# Grain-boundary penetration of Mn from PtMn: limits and scaling

**Student:** Suppose Mn leaves PtMn during the ordering anneal and enters the metal above. Why shouldn't its depth grow as $\sqrt t$?

**Lecturer:** Because the grain boundaries leak. Take a model overlayer filling $z>0$, initially free of Mn. Stationary planar boundaries of width $w$ and constant diffusivity $D_b$ run along $z$, between grains of width $d$ and constant diffusivity $D$. Assume no segregation: at each wall the grain concentration $c$ equals the boundary concentration $c_b$, taken uniform across $w$. The PtMn holds $c_b=c_0$ at $z=0$. With $x$ measured from a wall into the grain, the two walls give

$$\partial_t c_b=D_b\,\partial_z^2c_b+\frac{2D}{w}\,\partial_xc\big|_{x=0}.\tag{1}$$

In the grains we omit transport along $z$, so $\partial_tc=D\,\partial_x^2c$.

**Student:** Can't dimensional analysis fix the exponent?

**Lecturer:** Linearity removes $c_0$. The six quantities $z,t,w,d,D,D_b$, built from length and time, leave four groups:

$$\frac{z}{\sqrt{D_bt}},\qquad a=\frac{2\sqrt{Dt}}{w},\qquad \frac dw,\qquad \epsilon=\frac{dD}{wD_b}.$$

The last compares grain and boundary conductances along $z$. With grain transport along $z$ omitted, $D_b$ enters only through $D_b\,\partial_z^2$ in (1) and can be absorbed into the scale of $z$. A penetration depth is then $\sqrt{D_bt}$ times an undetermined function of $a$ and $d/w$.

Fisher's approximation drops $\partial_tc_b$, makes the grains infinitely wide, and treats each wall as having held its present concentration since $t=0$. Then $c=c_b\operatorname{erfc}[x/(2\sqrt{Dt})]$, each wall absorbs the flux $c_b\sqrt{D/(\pi t)}$, and (1) becomes $p^2\partial_z^2c_b=c_b$. The decaying solution is

$$c_b=c_0e^{-z/p},\qquad p^2=\frac{wD_b}{2}\sqrt{\frac{\pi t}{D}}=\frac{\sqrt\pi\,D_bt}{a}.$$

Hence $p\propto t^{1/4}$.

**Student:** But you froze $c_b$ to get the flux, then let it grow!

**Lecturer:** Then undo all three simplifications. Laplace-transform in time, with variable $s$. Symmetry about the grain centre gives $\tilde c\propto\cosh[(x-d/2)\sqrt{s/D}]$, and (1) yields

$$\tilde c_b=\frac{c_0}{s}e^{-qz},\qquad D_bq^2=s+k\sqrt s\,\tanh\!\left(\frac d2\sqrt{\frac sD}\right),\tag{2}$$

where $k=2\sqrt D/w$. The first term is storage in the boundary; the second is leakage. Define the depth $\ell=\int_0^\infty c_b\,dz/c_0$, which equals $p$ for Fisher's profile. Its transform is $1/(sq)$, which we expand and invert using $s^{-\nu}\to t^{\nu-1}/\Gamma(\nu)$.

For $a\ll d/w$ the tanh tends to one, leaving $\tilde\ell=\sqrt{D_b}\,s^{-1}(s+k\sqrt s)^{-1/2}$. Early on, when also $a\ll1$, expansion in $k/\sqrt s$ gives

$$\ell\simeq2\sqrt{\frac{D_bt}{\pi}}\left(1-\frac{\sqrt\pi}{4}a\right).$$

In the window $1\ll a\ll d/w$, expansion in $\sqrt s/k$ gives

$$\ell\simeq\frac{p}{\pi^{1/4}\Gamma(5/4)}\left[1-\frac{\Gamma(5/4)}{2\Gamma(3/4)\,a}\right].\tag{3}$$

The quarter power survives, with Fisher's depth multiplied by 0.829.

**Student:** Until the grains fill up.

**Lecturer:** Yes, when $a\gg d/w$. Using $\tanh y\simeq y-y^3/3$, we get $D_bq^2\simeq s(1+d/w)-s^2d^3/(12wD)$, so

$$\ell\simeq2\sqrt{\frac{D_et}{\pi}}\left[1+\frac{d^3}{48(w+d)Dt}\right],\qquad D_e=\frac{wD_b}{w+d}.$$

The square root returns. Equating the leading terms of neighbouring regimes locates the crossovers:

$$t_1=\frac{a_1^2w^2}{4D},\qquad t_2=t_1\left(1+\frac dw\right)^2,\qquad a_1=\frac{\pi}{4\Gamma(5/4)^2}.$$

Here $a_1$ = 0.956, and neither time contains $D_b$. A wide window requires $d\gg w$. For $d\ll w$ it closes, and $D_e\simeq D_b(1-d/w)$.

**Student:** What if the grains also conduct along $z$?

**Lecturer:** In the late regime the concentration is uniform across a grain, so the conductances add: $D_e=(wD_b+dD)/(w+d)$. The leading depth gains a factor $\sqrt{1+\epsilon}$. This is $1+\epsilon/2$ for small $\epsilon$ and $\sqrt\epsilon\,[1+1/(2\epsilon)]$ for large $\epsilon$; the grains take over the transport at $\epsilon=1$.

**Student:** You have checked an integral. Is the profile itself exponential?

**Lecturer:** No. Inside the window, keeping the leakage term in (2) gives $qz=\zeta(st)^{1/4}$, with $\zeta=\pi^{1/4}z/p$. For small $\zeta$, inversion term by term gives

$$\frac{c_b}{c_0}\simeq1-\frac{\zeta}{\Gamma(3/4)}+\frac{\zeta^2}{2\sqrt\pi},$$

whose initial slope is 1.09 times Fisher's. For large $\zeta$, the inversion exponent $st-\zeta(st)^{1/4}$ has a saddle at $st=u=(\zeta/4)^{4/3}$, and steepest descent gives

$$\frac{c_b}{c_0}\simeq\frac{e^{-3u}}{\sqrt{3\pi u/2}}.$$

The exponent grows as $z^{4/3}$, so this tail falls faster than Fisher's. Restoring storage adds $2u^{3/2}/a$ to $qz$ at the saddle, so the formula requires $1\ll u\ll a^{2/3}$.

**Student:** Does an ordering anneal land in the window?

**Lecturer:** Take an isothermal anneal of 14400 s, with assumed values $w$ = 0.5 nm, $d$ = 20 nm, $D$ = 0.0001 nm²/s and $D_b$ = 0.2 nm²/s. The results belong to this model. We find $a$ = 4.8, $\epsilon$ = 0.020, $t_1$ = 571 s and $t_2$ = 9.6 × 10⁵ s, so the anneal lies between the crossovers.

Over what range of anneal times does the quarter power describe the depth? The plot shows $\ell$ against $t$, by numerical inversion from (2) with these values of $w$, $d$, $D$ and $D_b$, together with the leading term of each regime; the $t^{1/4}$ line crosses the early line at $t_1$ and the late line at $t_2$. The full depth bends smoothly from one square-root law to the other, and follows the quarter power closely only well inside the interval between these crossings.

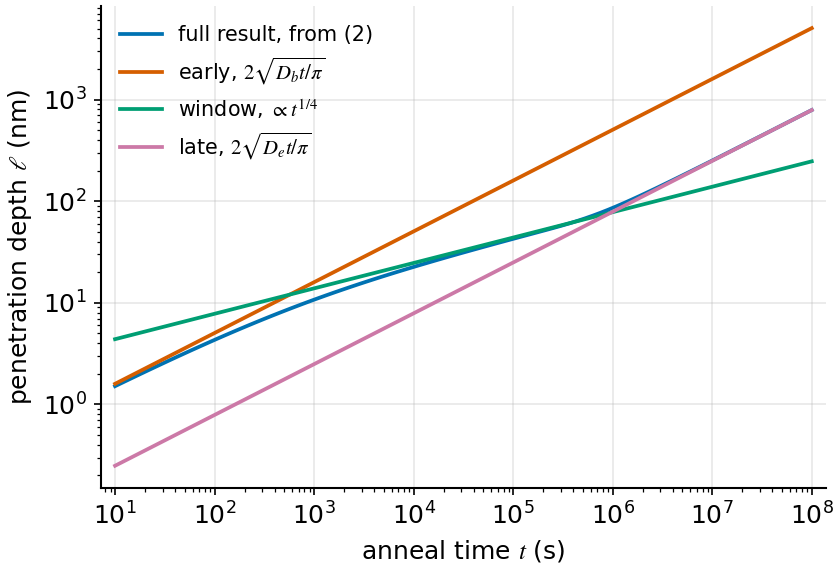

| Estimate | Depth (nm) |
|---|---|
| Fisher's $p$ | 32.6 |
| Leading term of (3) | 27.0 |
| Equation (3) with its correction | 24.9 |
| $\ell$ by numerical inversion from (2) | 25.1 |

**Student:** Then a sixteenfold shorter anneal halves the depth.

**Lecturer:** It halves $p$. But $a$ drops to 1.2, near the first crossover, and numerical inversion gives $\ell$ = 10.3 nm, smaller by a factor of 2.4.

**Student:** Surely cooling helps, at least?

**Lecturer:** Give $D_b$ and $D$ Arrhenius laws with activation energies $Q_b$ and $Q$. Then $p\propto D_b^{1/2}D^{-1/4}$ has activation energy $Q_b/2-Q/4$. At fixed time within the window, cooling shortens $p$ if $Q<2Q_b$. If $Q>2Q_b$, the weaker leak outweighs the slower boundary, and cooling lengthens $p$.